Natural orbitals give the best finite-rank approximation to a two-electron singlet

Among all bases of N orbitals, the N most occupied natural orbitals allow the largest overlap with a two-electron singlet. The squared norm that they discard is half the sum of the omitted occupations.

1. Conventions and statement

The state is a normalised singlet spin function times a spatial function Ψ(r₁,r₂). The spin factor is the same in every function compared below and drops out of all overlaps. It changes sign when the electrons are exchanged, so Ψ(r₁,r₂) = Ψ(r₂,r₁). We take Ψ and all orbitals to be real. The bracket ⟨f|g⟩ is the integral of fg over all coordinates, ‖f‖² = ⟨f|f⟩, and ‖Ψ‖ = 1.

An N-orbital basis is a set of orthonormal spatial orbitals χ_1, …, χ_N, so a p shell counts as three. The singlets that can be built from it have the spatial form

X(r₁,r₂) = Σ_ij C_ij χ_i(r₁) χ_j(r₂),   C_ij = C_ji.   (1)

X may have any norm. The letter Φ denotes a function of the form (1) with norm 1.

Regard Ψ as the kernel of an operator K acting on orbitals:

(Kf)(r) = ∫ Ψ(r,r′) f(r′) d³r′.   (2)

The kernel is real, symmetric and square-integrable. The Hilbert–Schmidt spectral theorem therefore supplies orthonormal eigenfunctions φ_k with real eigenvalues c_k, and an expansion that converges in norm:

Ψ(r₁,r₂) = Σ_k c_k φ_k(r₁) φ_k(r₂),   Σ_k c_k² = 1.   (3)

The amplitudes c_k can have either sign, and we order them by magnitude, c_1² ≥ c_2² ≥ … . If finitely many are nonzero, the list is continued with orthonormal functions of eigenvalue zero.

The spin-summed one-particle density matrix is ρ(r,r′) = 2∫Ψ(r,r″)Ψ(r′,r″) d³r″, which is the kernel of 2K². Its eigenfunctions φ_k are the natural orbitals, and its eigenvalues are their occupations:

n_k = 2c_k²,   Σ_k n_k = 2.   (4)

Where amplitudes of opposite sign share an occupation, "natural orbitals" means the choice that also diagonalises K. Define the kept and the discarded weight,

S(N) = Σ_(k≤N) c_k²,   D(N) = 1 − S(N) = ½ Σ_(k>N) n_k.   (5)

The result to be proved is

max ⟨Φ|Ψ⟩² = S(N),   min ‖Ψ − X‖² = D(N),   (6)

where both the orbitals and the coefficients in (1) are varied.

These values are reached by the truncated expansion

Ψ_N = Σ_(k≤N) c_k φ_k(r₁) φ_k(r₂).   (7)

The products φ_k(r₁)φ_k(r₂) are orthonormal, so ⟨Ψ_N|Ψ⟩ = ‖Ψ_N‖² = S(N) and ‖Ψ − Ψ_N‖² = D(N). The normalised function Φ_N = Ψ_N/√S(N) then has squared overlap S(N) with Ψ. The discarded norm refers to Ψ_N before renormalisation; afterwards the squared distance is ‖Ψ − Φ_N‖² = 2 − 2√S(N). It remains to show that no other basis does better.

2. First route: a bound from projection weights

This route bounds the overlap for an arbitrary basis by a chain of inequalities.

Step 1. Project one electron. Let Π be the orthogonal projector onto the span of χ_1, …, χ_N, and let Π₁ be this projector acting on electron 1. Every Φ of the form (1) satisfies Π₁Φ = Φ. Since Π₁ is self-adjoint, ⟨Φ|Ψ⟩ = ⟨Φ|Π₁Ψ⟩, and the Cauchy–Schwarz inequality gives

⟨Φ|Ψ⟩² ≤ ‖Π₁Ψ‖².   (8)

Step 2. Evaluate the projected norm. By (3), Π₁Ψ = Σ_k c_k (Πφ_k)(r₁) φ_k(r₂). The functions of electron 2 are still orthonormal, so the cross terms vanish in the squared norm:

‖Π₁Ψ‖² = Σ_k c_k² w_k,   w_k = ‖Πφ_k‖² = Σ_i ⟨χ_i|φ_k⟩².   (9)

The weight w_k is the fraction of the natural orbital φ_k that lies inside the basis.

Step 3. Constrain the weights. Bessel's inequality for φ_k in the set of the χ_i gives w_k ≤ 1. The same inequality for χ_i in the set of the φ_k gives Σ_k ⟨χ_i|φ_k⟩² ≤ 1 for each of the N basis orbitals. Hence

0 ≤ w_k ≤ 1,   Σ_k w_k ≤ N.   (10)

Step 4. Compare with S(N). Put τ = c_(N+1)². Then

S(N) − Σ_k c_k² w_k = Σ_(k≤N) (c_k² − τ)(1 − w_k) + Σ_(k>N) (τ − c_k²) w_k + τ (N − Σ_k w_k).   (11)

To verify this identity, multiply out the right side: the terms containing τ cancel, and the rest is the left side. The ordering of the amplitudes makes c_k² − τ non-negative for k ≤ N and τ − c_k² non-negative for k > N. Together with (10), all three terms on the right are non-negative. Equations (8) and (9) now give ⟨Φ|Ψ⟩² ≤ S(N), and Φ_N reaches this bound.

Step 5. Convert the overlap into a distance. Write X = λΦ with a real number λ, and put σ = ⟨Φ|Ψ⟩. Then

‖Ψ − X‖² = 1 − 2λσ + λ² = 1 − σ² + (λ − σ)² ≥ 1 − S(N) = D(N).

Ψ_N reaches this bound too, which completes the proof of (6).

Step 6. Identify the optimal space. Keep the first term on the right of (11) and use c_k² ≥ c_N² in it:

S(N) − ⟨Φ|Ψ⟩² ≥ (c_N² − c_(N+1)²) Σ_(k≤N) (1 − w_k).   (12)

If n_N > n_(N+1), an optimal Φ must have w_k = 1 for every k ≤ N. Its basis then spans the same space as φ_1, …, φ_N, so the optimal space is unique. If n_N = n_(N+1), exchanging φ_N for φ_(N+1) leaves S(N) unchanged and produces a second optimal space.

3. Second route: least squares and orbital rotations

This route minimises the distance directly, first over the coefficients and then over the orbitals. It uses none of the relations (8) to (12).

Step 1. Optimise the coefficients. For a fixed basis define the symmetric N × N matrix B_ij = ⟨χ_i|Kχ_j⟩. By (2), B_ij is the overlap of Ψ with the product χ_i(r₁)χ_j(r₂). These products are orthonormal, so

‖Ψ − X‖² = 1 − 2Σ_ij C_ij B_ij + Σ_ij C_ij² = 1 − Q + Σ_ij (C_ij − B_ij)²,
Q = Σ_ij B_ij².   (13)

The best coefficients are C = B, and they leave the squared distance 1 − Q. The problem is now to maximise Q over the orbitals.

Step 2. Secure a maximum. First replace K by any real symmetric operator A on an orbital space W of finite dimension at least N. Choose the χ_i within W, and form B and Q from A. The orthonormal sets of N vectors in W make up a closed and bounded set, on which Q is continuous. By the extreme value theorem Q has a maximum. Take a basis at which it is reached.

Step 3. Rotate within the basis. An orthogonal transformation O among the χ_i changes B into OᵀBO and leaves Q = tr B² unchanged. Because B is symmetric, we can use this freedom to make it diagonal, B_ij = d_i δ_ij.

Step 4. Rotate out of the basis. Let η be any unit vector in W orthogonal to all the χ_i. Replace one orbital χ_j by χ_j cos θ + η sin θ, which keeps the basis orthonormal for every θ. With h_i = ⟨η|Aχ_i⟩ and a = ⟨η|Aη⟩, the elements of B that change are

B_jj(θ) = d_j cos²θ + 2h_j sin θ cos θ + a sin²θ,
B_ij(θ) = B_ji(θ) = h_i sin θ   (i ≠ j).

It follows that

Q(θ) = Σ_(i≠j) d_i² + B_jj(θ)² + 2 sin²θ Σ_(i≠j) h_i².   (14)

The last term is of second order in θ. The first derivative comes from the diagonal element, and at a maximum it must vanish:

Q′(0) = 4 d_j h_j = 0.   (15)

Step 5. Read off the eigenvalue equation. Suppose d_j ≠ 0. Then (15) gives h_j = 0 for every admissible η, so Aχ_j has no component outside the basis. Inside the basis its components are B_ij = d_i δ_ij. Therefore

Aχ_j = d_j χ_j.

If W has dimension N, there is no outside component and the same equation holds. Orbitals with d_j = 0 contribute nothing to Q = Σ_j d_j². The maximum of Q is thus a sum of squared eigenvalues of A belonging to at most N orthonormal eigenvectors. Such a sum cannot exceed the sum of the N largest squared eigenvalues, counted with multiplicity. The corresponding eigenvectors reach that value, so it is the maximum.

Step 6. Remove the restriction to finite dimension. Take any N-orbital basis and any integer m ≥ N. Let W be the span of χ_1, …, χ_N and φ_1, …, φ_m, and let A be the operator whose kernel is the truncated function Ψ_m. This operator maps W into itself, and its eigenvalues there are c_1, …, c_m and possibly zeros. Step 5 gives Q[Ψ_m] ≤ S(N), where the square brackets name the kernel from which Q is formed.

For any kernel, √Q is the norm of its orthogonal projection onto the products χ_i(r₁)χ_j(r₂). A projection does not increase a norm, so the triangle inequality gives

√Q[Ψ] ≤ √Q[Ψ_m] + ‖Ψ − Ψ_m‖ ≤ √S(N) + √D(m).

The left side does not depend on m, and D(m) tends to zero as m grows because the sum of the c_k² converges. Hence Q[Ψ] ≤ S(N). By (13), ‖Ψ − X‖² ≥ D(N), with equality for Ψ_N.

Step 7. Convert the distance into an overlap. For a normalised Φ with overlap σ, choose X = σΦ. Its squared distance from Ψ is 1 − σ², which by step 6 is at least D(N). Thus σ² ≤ S(N), with equality for Φ_N, and (6) is proved again.

4. What each route assumes

Both routes start from a real, symmetric, normalised function of two electron positions and from its expansion (3). Two electrons are needed for Ψ to be the kernel of an operator on orbitals whose square is half the density matrix. The factor ½ in (5) comes from the convention (4), in which the occupations sum to 2. Neither route uses a Hamiltonian. The result therefore holds for excited singlets and approximate wave functions as well as for ground states, and the quantity it optimises is the overlap, with no claim about the energy.

The first route assumes in addition the Cauchy–Schwarz and Bessel inequalities. It takes no derivative and does not need to know beforehand that an optimum exists. It takes the natural orbitals as given and measures every other basis against them. Its one condition on the trial function is Π₁Φ = Φ, which places no restriction on electron 2. The bound therefore covers every sum of N products of a function of r₁ and a function of r₂, symmetric or not. These sums are the kernels of rank at most N, so Ψ_N is the best approximation of that rank. The uniqueness of the optimal space needs the further premise n_N > n_(N+1).

The second route assumes that both electrons use the same orbitals, so that B is symmetric and can be diagonalised by one rotation. It needs a maximum to exist before the derivative is set to zero. Finite dimension provides this, and the convergence of (3) carries the bound to arbitrary square-integrable orbitals. In return, the eigenvalue equation emerges as a condition on the best orbitals.

That condition does not by itself select the most occupied orbitals. Any N natural orbitals have all h_i = 0 and make Q stationary. Rotating an included φ_j towards an excluded φ_k in (14) gives B_jj(θ) = c_j cos²θ + c_k sin²θ, and so

Q″(0) = 4c_j (c_k − c_j).   (16)

For amplitudes of opposite sign this is negative even when the excluded orbital has the larger occupation. The comparison of stationary values in step 5 is therefore a necessary part of the second proof.

5. The 1s, 2s and 2p natural orbitals of a Li⁺ model

The model

We use atomic units and a fixed point nucleus of charge Z = 3. From here on r₁ and r₂ are distances from the nucleus and r₁₂ is the distance between the electrons. The nonrelativistic Hamiltonian is

H = −½∇₁² − ½∇₂² − Z/r₁ − Z/r₂ + 1/r₁₂.

We assume the explicitly correlated form

Ψ = f(r₁) f(r₂) (1 + γu)/√M,   f(r) = √(ζ³/π) e^(−ζr),   u = 2ζr₁₂,   (17)

where M normalises Ψ and the parameters ζ and γ minimise the energy. All numbers below belong to this model.

Put x = 2ζr and let ⟨…⟩₀ be the average over the density f(r₁)²f(r₂)². In the coordinates s = x₁ + x₂, t = |x₁ − x₂| and u, with 0 ≤ t ≤ u ≤ s, this density is e^(−s) u(s² − t²)/32. Also 1/x₁ + 1/x₂ = 4s/(s² − t²). Integrating over t, u and s in turn gives

M = ⟨(1 + γu)²⟩₀ = 1 + 35γ/4 + 24γ²,
L = ⟨(1 + γu)² (1/x₁ + 1/x₂)⟩₀ = 1 + 15γ/2 + 18γ²,
U = ⟨(1 + γu)²/u⟩₀ = 5/16 + 2γ + 35γ²/8.

The product f(r₁)f(r₂) is an eigenfunction, with eigenvalue −ζ², for two non-interacting electrons bound by a charge ζ. Integration by parts shows that the factor 1 + γu adds γ²⟨|∇₁u|² + |∇₂u|²⟩₀/(2M) = 4γ²ζ²/M to this energy. The rest of H is (ζ − Z)(1/r₁ + 1/r₂) + 1/r₁₂, so

E = −ζ² + [4γ²ζ² + 2ζ(ζ − Z)L + 2ζU]/M.

This quadratic in ζ is lowest at ζ = (ZL − U)/(2L − M + 4γ²). Numerical minimisation over γ then gives γ = 0.0587, ζ = 2.856 bohr⁻¹ and E = -7.2682 hartree.

The amplitudes

Let y be the smaller and z the larger of x₁ and x₂, and let ω be the angle between the two position vectors. The Legendre expansion of the scaled distance is u = Σ_ℓ g_ℓ P_ℓ(cos ω), with

g_ℓ = y^(ℓ+2)/[(2ℓ + 3) z^(ℓ+1)] − y^ℓ/[(2ℓ − 1) z^(ℓ−1)].

By the addition theorem for real spherical harmonics, K separates into one radial problem for each ℓ, and each radial eigenvalue occurs 2ℓ + 1 times. With the measure x² dx, the radial kernel is

K_ℓ(x₁,x₂) = e^(−(x₁+x₂)/2) (δ_ℓ0 + γg_ℓ)/[2(2ℓ + 1)√M].   (18)

Within each ℓ we give the natural orbitals the principal labels ℓ + 1, ℓ + 2, … in order of falling occupation.

Expand the radial functions in the eight functions x^(ℓ+i) e^(−x/2), with i = 0, …, 7. The amplitudes then follow from the matrix problem Tv = cGv, where

G_ij = (2ℓ + i + j + 2)!,
T_ij = [δ_ℓ0 (i + 2)! (j + 2)! + γ(I_ij + I_ji)]/[2(2ℓ + 1)√M],
I_ij = J(2ℓ + i + 4, j + 1)/(2ℓ + 3) − J(2ℓ + i + 2, j + 3)/(2ℓ − 1).

Here J(p,q) is the integral of y^p z^q e^(−y−z) over 0 < y < z. In terms of the Gauss hypergeometric function,

J(p,q) = (p + q + 1)! ₂F₁(1, p + q + 2; p + 2; ½)/[(p + 1) 2^(p+q+2)].

The highest and lowest eigenvalues for ℓ = 0 and the lowest for ℓ = 1 give these three shells:

Shell | Orbitals | Amplitude c | Occupation per orbital
1s | 1 | 0.99823 | 1.99291
2p | 3 | −0.0322 | 0.00208
2s | 1 | −0.0173 | 5.95 × 10⁻⁴

By the Rayleigh–Ritz principle, a finite expansion can neither overestimate the highest eigenvalue nor underestimate the lowest. None of the tabulated magnitudes is therefore too large. Since all the c_k² sum to 1, the remainder

ε = 1 − c_1s² − 3c_2p² − c_2s² = 1.26 × 10⁻⁴

bounds both the square of any further amplitude and the amount by which a tabulated square falls short. The numbers satisfy ε < c_2s², c_2s² + ε < c_2p² and c_2p² + ε < c_1s². This proves that the model's order of occupation is 1s, 2p, 2s, followed by all other orbitals.

The best bases

Equation (5) gives the following weights. Because the amplitudes come from a finite expansion, the entries are lower bounds on S(N) and upper bounds on D(N).

N | Best basis | S(N) | D(N)
1 | 1s | 0.99646 | 0.00354
2 | 1s and one 2p | 0.99750 | 0.00250
4 | 1s and the 2p shell | 0.99958 | 4.24 × 10⁻⁴
5 | 1s, the 2p shell and 2s | 0.99987 | 1.26 × 10⁻⁴

Of the weight missed by the 1s orbital, the 2p shell recovers 88.0 percent and the 2s orbital 8.4 percent.

For N = 2 the cut passes through a degenerate shell, and a 2p orbital pointing in any direction is optimal. The pair 1s, 2s is stationary but discards more, namely 0.00324. In agreement with (16), rotating 2s towards 2p has the positive curvature Q″(0) = 0.00103, so the overlap rises along that path.

The rotation (14) carries 2s at θ = 0 into a 2p orbital at θ = π/2, and the figure follows the discarded weight 1 − Q along it, with 1s kept in the basis and γ = 0.0587. The weight falls steadily from the stationary value 0.00324 to the minimum D(2) = 0.00250. The projection bound 1 − ‖Π₁Ψ‖² from (8) and (9) lies below it and meets it only at the two ends, where both orbitals are natural orbitals.

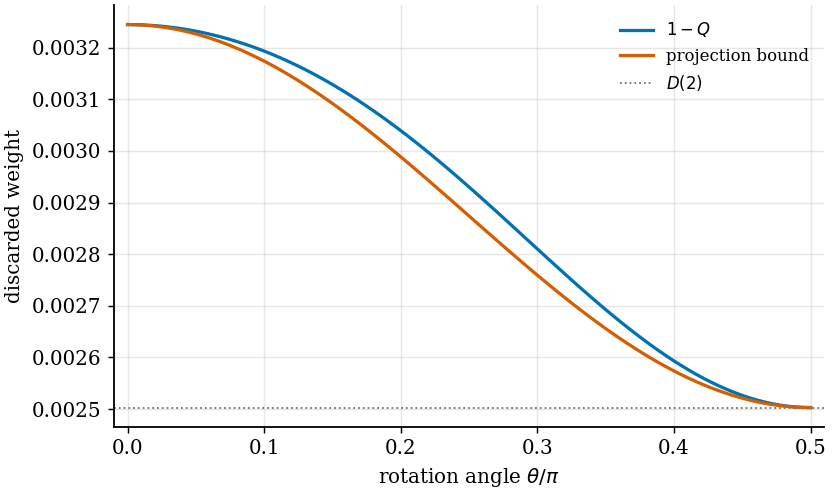

The radial shapes matter as well as the angular momenta. Take the five-orbital basis made of the first two s functions and the first p shell of the expansion set. After orthonormalisation B = G^(−1/2) T G^(−1/2) in each block, so Q = Σ_ℓ (2ℓ + 1) tr[(G⁻¹T)²], with the matrices cut to these functions. This basis discards 1 − Q = 6.31 × 10⁻⁴. That is 5.0 times the loss with five natural orbitals, and more than the loss with four.

The principal expansion groups orbitals by their principal label: its first level is 1s, and its second adds 2s and 2p. In this model the two levels consist of the most occupied orbital and the five most occupied orbitals, and each is followed by a gap in the occupations. By (12), they span the unique best orbital spaces of dimensions 1 and 5.